# Mobility of a two-dimensional electron gas limited by uniform background impurities

## Premises and conventions

SI units are used, and $e>0$ is the elementary charge. The results hold under five premises.

1. The electrons form a sheet of areal density $n$ in the plane $z=0$, with zero thickness except where Problem 8 is used. They occupy one isotropic band $E_k=\hbar^2k^2/2m$, with two spin states and one valley, at zero temperature. The Fermi wave number is therefore $k_F=\sqrt{2\pi n}$, and the density of states per area, counting both spins, is $D=m/\pi\hbar^2$.
2. The sheet lies in a uniform isotropic medium of static permittivity $\varepsilon=\varepsilon_r\varepsilon_0$, the same on both sides.
3. Fixed point charges $Ze$, with $Z=\pm1$ and total volume density $N$, fill the space on both sides. Their positions are independent and uniformly distributed. A smooth background, which does not scatter, makes the system neutral.
4. The gas responds linearly to the self-consistent electrostatic potential (random-phase approximation).
5. Momentum relaxes by scattering from these charges, treated in the first Born approximation. Transport obeys the Boltzmann equation to first order in the driving field, with $k_F\ell\gg1$, where $\ell$ is the mean free path.

Vectors $\mathbf r$, $\mathbf k$ and $\mathbf q$ lie in the plane. The sheet has area $A$ and periodic boundary conditions, and its Fourier transform is defined by $U_{\mathbf q}=\int d^2r\,U(\mathbf r)\,e^{-i\mathbf q\cdot\mathbf r}$.

## Problem 1. The potential of one charge

A charge $Ze$ sits at $\mathbf r=0$ and height $z$. Find the Fourier transform of the potential energy that it gives to an electron in the sheet, before screening.

**Solution.** Let $\phi_q(z')$ be the in-plane transform of the electrostatic potential at height $z'$. Poisson's equation becomes

$$\left(\frac{d^2}{dz'^2}-q^2\right)\phi_q(z')=-\frac{Ze}{\varepsilon}\,\delta(z'-z).$$

The continuous solution that decays on both sides of the charge is $C\,e^{-q|z'-z|}$. Its slope jumps by $-2qC$ at $z'=z$, and the delta function requires a jump of $-Ze/\varepsilon$, so $C=Ze/2\varepsilon q$. An electron at $z'=0$ has the potential energy $-e\phi_q(0)=-Z\,v_0(q,z)$, where

$$v_0(q,z)=\frac{e^2}{2\varepsilon q}\,e^{-q|z|}.\tag{1}$$

The inverse transform of $v_0$ is the Coulomb energy $e^2/(4\pi\varepsilon\sqrt{r^2+z^2})$. By Eq. (1), the component that transfers a wave number $q$ falls by a factor $\exp(-1)$ for each distance $1/q$ between the charge and the sheet.

## Problem 2. Screening by the gas

Elastic scattering between two points of the Fermi circle transfers a wave number $q\le2k_F$. Find the screened potential in this range.

**Solution.** A total potential energy $V_{\mathbf q}$ induces the electron density $\delta n_{\mathbf q}=-\Pi(q)V_{\mathbf q}$. First-order perturbation theory gives the static Lindhard function

$$\Pi(q)=2\int\frac{d^2k}{(2\pi)^2}\,\frac{f_0(E_{\mathbf k})-f_0(E_{\mathbf k+\mathbf q})}{E_{\mathbf k+\mathbf q}-E_{\mathbf k}},$$

where $f_0$ is the Fermi step and the factor 2 counts spin. Take the two terms separately as principal values. The substitution $\mathbf k\to-\mathbf k-\mathbf q$ turns the second into a copy of the first, so that

$$\Pi(q)=\frac{2m}{\pi^2\hbar^2}\int_0^{k_F}k\,dk\;\mathcal P\!\!\int_0^{2\pi}\frac{d\vartheta}{q^2+2kq\cos\vartheta}.$$

The angular integral equals $2\pi/(q\sqrt{q^2-4k^2})$ for $k<q/2$, and its principal value is zero for $k>q/2$. For $q\le2k_F$ the radial integral therefore ends at $q/2$:

$$\Pi(q)=\frac{4m}{\pi\hbar^2q}\int_0^{q/2}\frac{k\,dk}{\sqrt{q^2-4k^2}}=\frac{m}{\pi\hbar^2}=D.$$

The induced electrons lie at $z=0$, so by Eq. (1) they add the potential energy $(e^2/2\varepsilon q)\,\delta n_{\mathbf q}$. Writing the total as $-Zv$, self-consistency requires $v=v_0-(e^2D/2\varepsilon q)\,v$. The solution is

$$v(q,z)=\frac{e^2}{2\varepsilon}\,\frac{e^{-q|z|}}{q+q_{TF}},\qquad q_{TF}=\frac{e^2D}{2\varepsilon}=\frac{me^2}{2\pi\varepsilon\hbar^2}.\tag{2}$$

The Thomas–Fermi wave number $q_{TF}$ is independent of $n$. In terms of the effective Bohr radius $a_B=4\pi\varepsilon\hbar^2/me^2$ it equals $2/a_B$.

## Problem 3. Adding up random charges

Find the mean square matrix element of the screened potential of all the charges between plane waves $\mathbf k$ and $\mathbf k'=\mathbf k+\mathbf q$, for $q\ne0$.

**Solution.** Charges at the positions $(\mathbf r_j,z_j)$ produce

$$U_{\mathbf q}=-\sum_jZ_j\,v(q,z_j)\,e^{-i\mathbf q\cdot\mathbf r_j},$$

and the matrix element between normalised plane waves is $U_{\mathbf q}/A$. In $|U_{\mathbf q}|^2$ a term with $j\ne l$ carries the phase factor $e^{-i\mathbf q\cdot(\mathbf r_j-\mathbf r_l)}$, which averages to zero for independent uniform positions. The terms with $j=l$ remain, each with $Z_j^2=1$. A slice of thickness $dz$ holds $NA\,dz$ charges on average, so

$$\left\langle\left|\frac{U_{\mathbf q}}{A}\right|^2\right\rangle=\frac{S(q)}{A},\qquad S(q)=N\int_{-\infty}^{\infty}v(q,z)^2\,dz.\tag{3}$$

Each side of the sheet contributes $\int_0^\infty e^{-2qz}dz=1/2q$. With Eq. (2), the two sides together give

$$S(q)=N\left(\frac{e^2}{2\varepsilon}\right)^2\frac{1}{q\,(q+q_{TF})^2}.\tag{4}$$

At wave number $q$ the volume thus scatters like a layer of $N/q$ charges per area placed in the plane of the gas. Because the signs $Z_j$ have dropped out, positive and negative charges add: $N$ is the sum of their densities.

## Problem 4. From the scattering rate to the mobility

For an isotropic $S(q)$, solve the linearised Boltzmann equation. Express the mobility through a transport time $\tau$, and write $1/\tau$ as an integral over $u=q/2k_F$.

**Solution.** The scattering conserves spin, and Fermi's golden rule with Eq. (3) gives the rate

$$W_{\mathbf k\mathbf k'}=\frac{2\pi}{\hbar}\,\frac{S(q)}{A}\,\delta(E_k-E_{k'}).$$

This rate is symmetric in $\mathbf k$ and $\mathbf k'$, so the Pauli factors cancel between the gain and loss terms. In a uniform electric field $\boldsymbol{\mathcal E}$, the distribution $f_0+\delta f$ obeys

$$-e\,\boldsymbol{\mathcal E}\cdot\mathbf v\,\frac{\partial f_0}{\partial E}=\sum_{\mathbf k'}W_{\mathbf k\mathbf k'}\,(\delta f_{\mathbf k'}-\delta f_{\mathbf k}),$$

with the velocity $\mathbf v=\hbar\mathbf k/m$. Try $\delta f_{\mathbf k}=e\tau\,\boldsymbol{\mathcal E}\cdot\mathbf v\,\partial f_0/\partial E$, where $\tau$ is a function of energy. After scattering through an angle $\theta$ the velocity is $\mathbf v\cos\theta+\mathbf v_\perp\sin\theta$, where $\mathbf v_\perp$ is $\mathbf v$ turned through a right angle. The part in $\sin\theta$ cancels between $\theta$ and $-\theta$. The right side becomes $-\delta f_{\mathbf k}\sum_{\mathbf k'}W_{\mathbf k\mathbf k'}(1-\cos\theta)$, and the equation is satisfied if this sum equals $1/\tau$.

Replace the sum by $A\int k'\,dk'\,d\theta/(2\pi)^2$ and use $k'\,dk'=m\,dE_{k'}/\hbar^2$. The delta function removes the energy integral, and on the Fermi circle

$$\frac1\tau=\frac{m}{2\pi\hbar^3}\int_0^{2\pi}S(q)\,(1-\cos\theta)\,d\theta,\qquad q=2k_F\sin\frac\theta2.\tag{5}$$

The sheet current is $\mathbf j=-2e\int\mathbf v\,\delta f_{\mathbf k}\,d^2k/(2\pi)^2$. At zero temperature $-\partial f_0/\partial E=\delta(E-E_F)$, and the angular average of the squared velocity component along the field is $v_F^2/2$, with $v_F=\hbar k_F/m$. Hence $\mathbf j=e^2\tau D\,(v_F^2/2)\,\boldsymbol{\mathcal E}=(ne^2\tau/m)\,\boldsymbol{\mathcal E}$. The mobility, defined by $\mathbf j=ne\mu\boldsymbol{\mathcal E}$, is $\mu=e\tau/m$.

In Eq. (5) the ranges $0<\theta<\pi$ and $\pi<\theta<2\pi$ contribute equally. In the first, $u=\sin(\theta/2)$ gives $1-\cos\theta=2u^2$ and $d\theta=2\,du/\sqrt{1-u^2}$. The three factors of 2 combine to give

$$\frac1\tau=\frac{4m}{\pi\hbar^3}\int_0^1\frac{u^2\,S(2k_Fu)}{\sqrt{1-u^2}}\,du.\tag{6}$$

## Problem 5. The background-impurity mobility

Combine Problems 3 and 4 to find $\tau$ and $\mu$. Show that the mobility has a lower bound that contains neither $m$ nor $\varepsilon$.

**Solution.** Define the screening parameter $s=q_{TF}/2k_F$. With $q=2k_Fu$, Eq. (4) reads

$$S(2k_Fu)=\frac{Ne^4}{32\,\varepsilon^2k_F^3}\,\frac{1}{u\,(u+s)^2}.$$

Insertion in Eq. (6) gives the rate

$$\boxed{\;\frac1\tau=\frac{Nme^4}{8\pi\hbar^3\varepsilon^2k_F^3}\,I(s),\qquad I(s)=\int_0^1\frac{u\,du}{(u+s)^2\sqrt{1-u^2}}\;}\tag{7}$$

Although $S$ diverges as $1/u$ in the forward direction, the weight $u^2$ makes the integral converge for every $s>0$. The mobility is

$$\mu=\frac{8\pi\hbar^3\varepsilon^2k_F^3}{Nm^2e^3\,I(s)}.\tag{8}$$

It is inversely proportional to $N$, because $s$ does not contain $N$.

Equation (2) gives $s^2=m^2e^4/(16\pi^2\varepsilon^2\hbar^4k_F^2)$, which turns Eq. (8) into

$$\mu=\frac{\mu_\infty}{s^2I(s)},\qquad\mu_\infty=\frac{e\,k_F}{2\pi\hbar N}.\tag{9}$$

The substitution $u=\sin\varphi$ gives

$$s^2I(s)=\int_0^{\pi/2}\left(\frac{s}{s+\sin\varphi}\right)^2\sin\varphi\,d\varphi.$$

The bracket is less than 1 and rises towards 1 with increasing $s$, so $s^2I$ rises towards $\int_0^{\pi/2}\sin\varphi\,d\varphi=1$. Therefore $\mu>\mu_\infty$, and the bound is approached for $s\to\infty$. In that limit Eq. (2) becomes $v=e^{-q|z|}/D$, which contains no $\varepsilon$. The rate is then proportional to $m/D^2$, that is to $1/m$, and the mass cancels from $e\tau/m$.

## Problem 6. The integral in closed form

Evaluate $I(s)$, find its behaviour for weak screening, and determine how the mobility varies with $n$ and with $m$.

**Solution.** Introduce

$$J(s)=\int_0^{\pi/2}\frac{d\varphi}{s+\sin\varphi}=\int_0^1\frac{2\,dt}{st^2+2t+s},$$

where $t=\tan(\varphi/2)$. The quadratic has real roots for $s<1$ and complex roots for $s>1$, and integration gives

$$J(s)=\frac{\operatorname{arcosh}(1/s)}{\sqrt{1-s^2}}\quad(s<1),\qquad J(s)=\frac{\arccos(1/s)}{\sqrt{s^2-1}}\quad(s>1).\tag{10}$$

Writing the numerator of the integrand of $I$ as $\sin\varphi=(s+\sin\varphi)-s$ shows that $I=J+sJ'$, where the prime denotes $d/ds$. Differentiation of either branch of Eq. (10) gives $(1-s^2)\,sJ'=s^2J-1$. Hence

$$I(s)=\frac{J(s)-1}{1-s^2}.\tag{11}$$

At $s=1$ the same substitution gives directly $I(1)=\int_0^14t\,dt/(1+t)^4=1/3$. For $s\to0$, $\operatorname{arcosh}(1/s)$ approaches $\ln(2/s)$, so

$$I(s)\simeq\ln\frac2s-1\qquad(s\ll1).$$

Without screening the transport rate would thus diverge logarithmically.

At fixed $N$, $m$ and $\varepsilon$, Eq. (8) gives $\mu\propto n^{3/2}/I(s)$ with $s\propto n^{-1/2}$. Differentiating Eq. (11) and eliminating $J$ gives $sI'=(3s^2I-1)/(1-s^2)$. For $s\ne1$ the local density exponent is therefore

$$\gamma=\frac{\partial\ln\mu}{\partial\ln n}=\frac32+\frac{sI'}{2I}=\frac32-\frac{1-3s^2I}{2(1-s^2)\,I}.\tag{12}$$

Differentiation under the integral in Eq. (7) shows that $-sI'/2I$ is the average of $s/(u+s)$, weighted with the positive integrand of $I$. This average lies between 0 and 1, so $1/2<\gamma<3/2$, and the mobility increases with the density of the gas.

At fixed $N$, $n$ and $\varepsilon$, $\mu\propto1/(m^2I)$ with $s\propto m$. It follows that

$$\frac{\partial\ln\mu}{\partial\ln m}=-2-\frac{sI'}{I}=1-2\gamma.\tag{13}$$

## Problem 7. Where the scattering charges lie

Find the fraction $P(L)$ of the rate that comes from charges farther than $L$ from the sheet, and its form at large $L$. What is the rate if the charges fill one side alone?

**Solution.** Restricting the integral in Eq. (3) to $|z|>L$ replaces $1/q$ by $e^{-2qL}/q$. The rate is linear in $S$, so

$$P(L)=\frac{1}{I(s)}\int_0^1\frac{u\,e^{-4k_FLu}}{(u+s)^2\sqrt{1-u^2}}\,du.\tag{14}$$

When $4k_FL\gg1$ and $2q_{TF}L\gg1$, the exponential confines $u$ to values much smaller than both 1 and $s$. The denominator then tends to $s^2$, and the upper limit can be moved to infinity:

$$P(L)\simeq\frac{1}{s^2I\,(4k_FL)^2}=\frac{1}{4q_{TF}^2L^2\,I}.$$

Charges that fill the slab $|z|<L$ give $1-P(L)$ times the rate (7). The result for a finite slab therefore approaches that of the unbounded medium with a difference proportional to $L^{-2}$.

The integrand of Eq. (3) is even in $z$. Charges of density $N$ on one side alone give half the rate (7), and hence twice the mobility (8). For different densities $N_+$ and $N_-$ on the two sides, $N$ is replaced by $(N_++N_-)/2$.

## Problem 8. A gas of finite thickness

Let all electrons occupy one subband with a fixed, normalised probability density $\rho(z)$, and let the charges fill all space as before. Generalise Eq. (7). Evaluate the form factors for the Fang–Howard profile, $\rho=\tfrac12b^3z^2e^{-bz}$ for $z>0$ and $\rho=0$ for $z<0$, whose mean position is $\bar z=3/b$.

**Solution.** The potential of a charge at height $z$ is now averaged over the profile, which replaces $e^{-q|z|}$ in Eq. (1) by

$$g(q,z)=\int\rho(z_1)\,e^{-q|z-z_1|}\,dz_1.$$

The induced charge has the profile $\rho$, and its potential is averaged over $\rho$ as well. This multiplies $q_{TF}$ by

$$F(q)=\iint\rho(z_1)\rho(z_2)\,e^{-q\Delta}\,dz_1\,dz_2,\qquad\Delta=|z_1-z_2|.$$

The screened potential is $v=(e^2/2\varepsilon)\,g/(q+q_{TF}F)$, and Eq. (3) calls for the integral of $g^2$ over $z$. Splitting the $z$ axis at $z_1$ and $z_2$ gives

$$\int_{-\infty}^{\infty}e^{-q|z-z_1|}\,e^{-q|z-z_2|}\,dz=\frac{1+q\Delta}{q}\,e^{-q\Delta}.$$

Averaging over $z_1$ and $z_2$ yields $\int g^2dz=G/q$, with $G=F-q\,dF/dq$. Equations (7) and (8) keep their prefactors, and $I$ is replaced by

$$I_\rho=\int_0^1\frac{u\,G(2k_Fu)\,du}{[u+sF(2k_Fu)]^2\sqrt{1-u^2}}.\tag{15}$$

For the Fang–Howard profile the separation $\Delta$ has the probability density

$$2\int_0^\infty\rho(z)\rho(z+\Delta)\,dz=\frac b8\,(3+3b\Delta+b^2\Delta^2)\,e^{-b\Delta}.$$

With $x=q/b$, the averages of $e^{-q\Delta}$ and $(1+q\Delta)e^{-q\Delta}$ are

$$F=\frac{8+9x+3x^2}{8(1+x)^3},\qquad G=\frac{4+16x+12x^2+3x^3}{4(1+x)^4}.\tag{16}$$

Both tend to 1 for $b\to\infty$, which restores Eq. (7). At finite $b$ and $q>0$ both are less than 1, and they act in opposite directions: $G<1$ weakens the bare scattering and lowers the rate, while $F<1$ weakens the screening and raises it.

## Problem 9. A GaN channel with charged carbon

A GaN channel holds a gas of density $n$ = 10¹³ cm$^{-2}$ and contains $N$ = 10¹⁷ cm$^{-3}$ of charged carbon. Model it by premises 1 to 5, with one elementary charge on each carbon atom and the same carbon density on both sides of the gas. Take the compiled room-temperature static dielectric constant along the $c$ axis, $\varepsilon_r$ = 10.4 (Ioffe Institute), and assume that it applies in all directions and at zero temperature. Use an assumed effective mass of 0.2 times the free-electron mass. The results rest on these assumptions and are those of the model.

(a) Find the transport time, the mobility and the mean free path.

(b) Find the sensitivity of the mobility to $n$ and to the assumed mass.

(c) Find the distances within which the charges cause one half and nine tenths of the rate.

(d) Find the mobility if the carbon lies on one side alone. Find it also if carbon on both sides is compensated by an equal density of independently placed single charges of opposite sign.

(e) Repeat the mobility of (a) for a Fang–Howard profile with an assumed mean position $\bar z$ = 2.5 nm.

**Solution.** (a) Premise 1 and Eq. (2) fix the two wave numbers. Their ratio gives $s<1$, so the first branch of Eq. (10) applies.

| Quantity | Value |
|---|---|
| $k_F$ | 0.793 nm$^{-1}$ |
| $v_F$ | 4.59 × 10⁵ m/s |
| $q_{TF}$ | 0.727 nm$^{-1}$ |
| $s$ | 0.458 |
| $J(s)$ | 1.59 |
| $I(s)$ | 0.751 |
| $Nme^4/(8\pi\hbar^3\varepsilon^2k_F^3)$ | 9.64 × 10¹⁰ s$^{-1}$ |

The product of the last two entries is the rate (7), which gives $\tau$ = 13.8 ps. The mobility is

**$\mu$ = 1.21 × 10⁵ cm$^2$/(V s).**

The mean free path is $\ell=v_F\tau$ = 6.34 µm, so $k_F\ell$ = 5000, in agreement with the condition $k_F\ell\gg1$ of premise 5. The bound of Eq. (9) is $\mu_\infty$ = 1.92 × 10⁴ cm$^2$/(V s). The mobility exceeds it by the factor $1/s^2I$ = 6.34.

(b) Equation (12) gives $\gamma$ = 1.06, so the mobility is close to proportional to $n$ near this density. Equation (13) gives $\partial\ln\mu/\partial\ln m$ = −1.11. A larger assumed mass lowers the mobility, but by Problem 5 no choice of mass or permittivity brings the thin-sheet value below $\mu_\infty$.

(c) Solving Eq. (14) numerically, $P=1/2$ at $L$ = 0.36 nm and $P=1/10$ at $L$ = 1.6 nm. Nine tenths of the rate is thus caused by the $2NL$ = 3.2 × 10¹⁰ carbon atoms per cm$^2$ that lie within the second distance.

(d) By Problem 7, carbon on one side alone doubles the mobility to 2.43 × 10⁵ cm$^2$/(V s). By Problem 3, the compensating charges raise the density of scatterers to $2N$, which halves the mobility of (a) to 6.07 × 10⁴ cm$^2$/(V s).

(e) The profile has $b=3/\bar z$ = 1.20 nm$^{-1}$, so the argument of the form factors is $x=(2k_F/b)\,u$, with $2k_F/b$ = 1.32. Keeping $G$ in Eq. (15) and setting $F=1$ lowers the integral from 0.751 to 0.463. Keeping $F$ and setting $G=1$ raises it to 1.35. With both form factors of Eq. (16) the two effects partly cancel, and $I_\rho$ = 0.828. The mobility of the model channel with this profile is $\mu I/I_\rho$ = 1.10 × 10⁵ cm$^2$/(V s), which is 9.3 percent below the thin-sheet value.

The replacement of $I$ by $I_\rho$ in part (e) is followed over a range of densities in the figure, which shows both mobilities and the bound $\mu_\infty$ at fixed $N$ = 10¹⁷ cm$^{-3}$, $\varepsilon_r$ = 10.4, $\bar z$ = 2.5 nm and a mass of 0.2 times the free-electron mass. The thin-sheet mobility rises faster than $\mu_\infty\propto n^{1/2}$ and lies closest to this bound at low density, where $s$ is largest. Finite thickness lowers the mobility at low density, where the weaker screening ($F<1$) prevails, and raises it at high density, where the weaker bare scattering ($G<1$) prevails; the channel with $n$ = 10¹³ cm$^{-2}$ lies somewhat below the density at which the two curves cross.

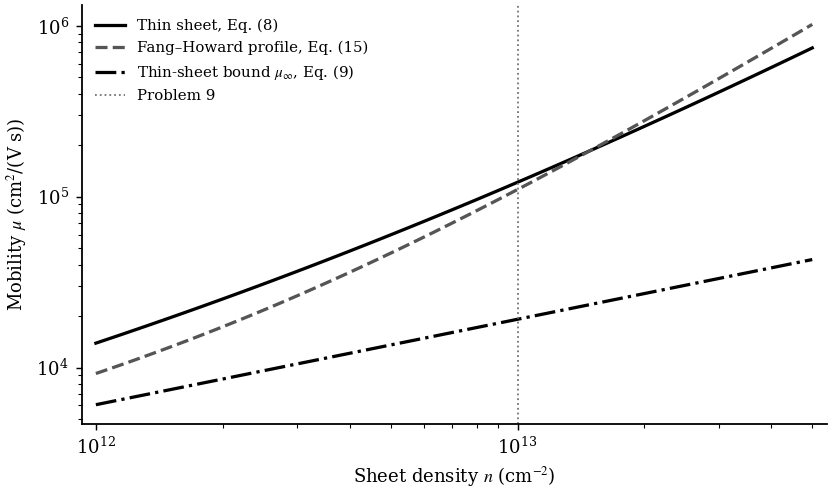

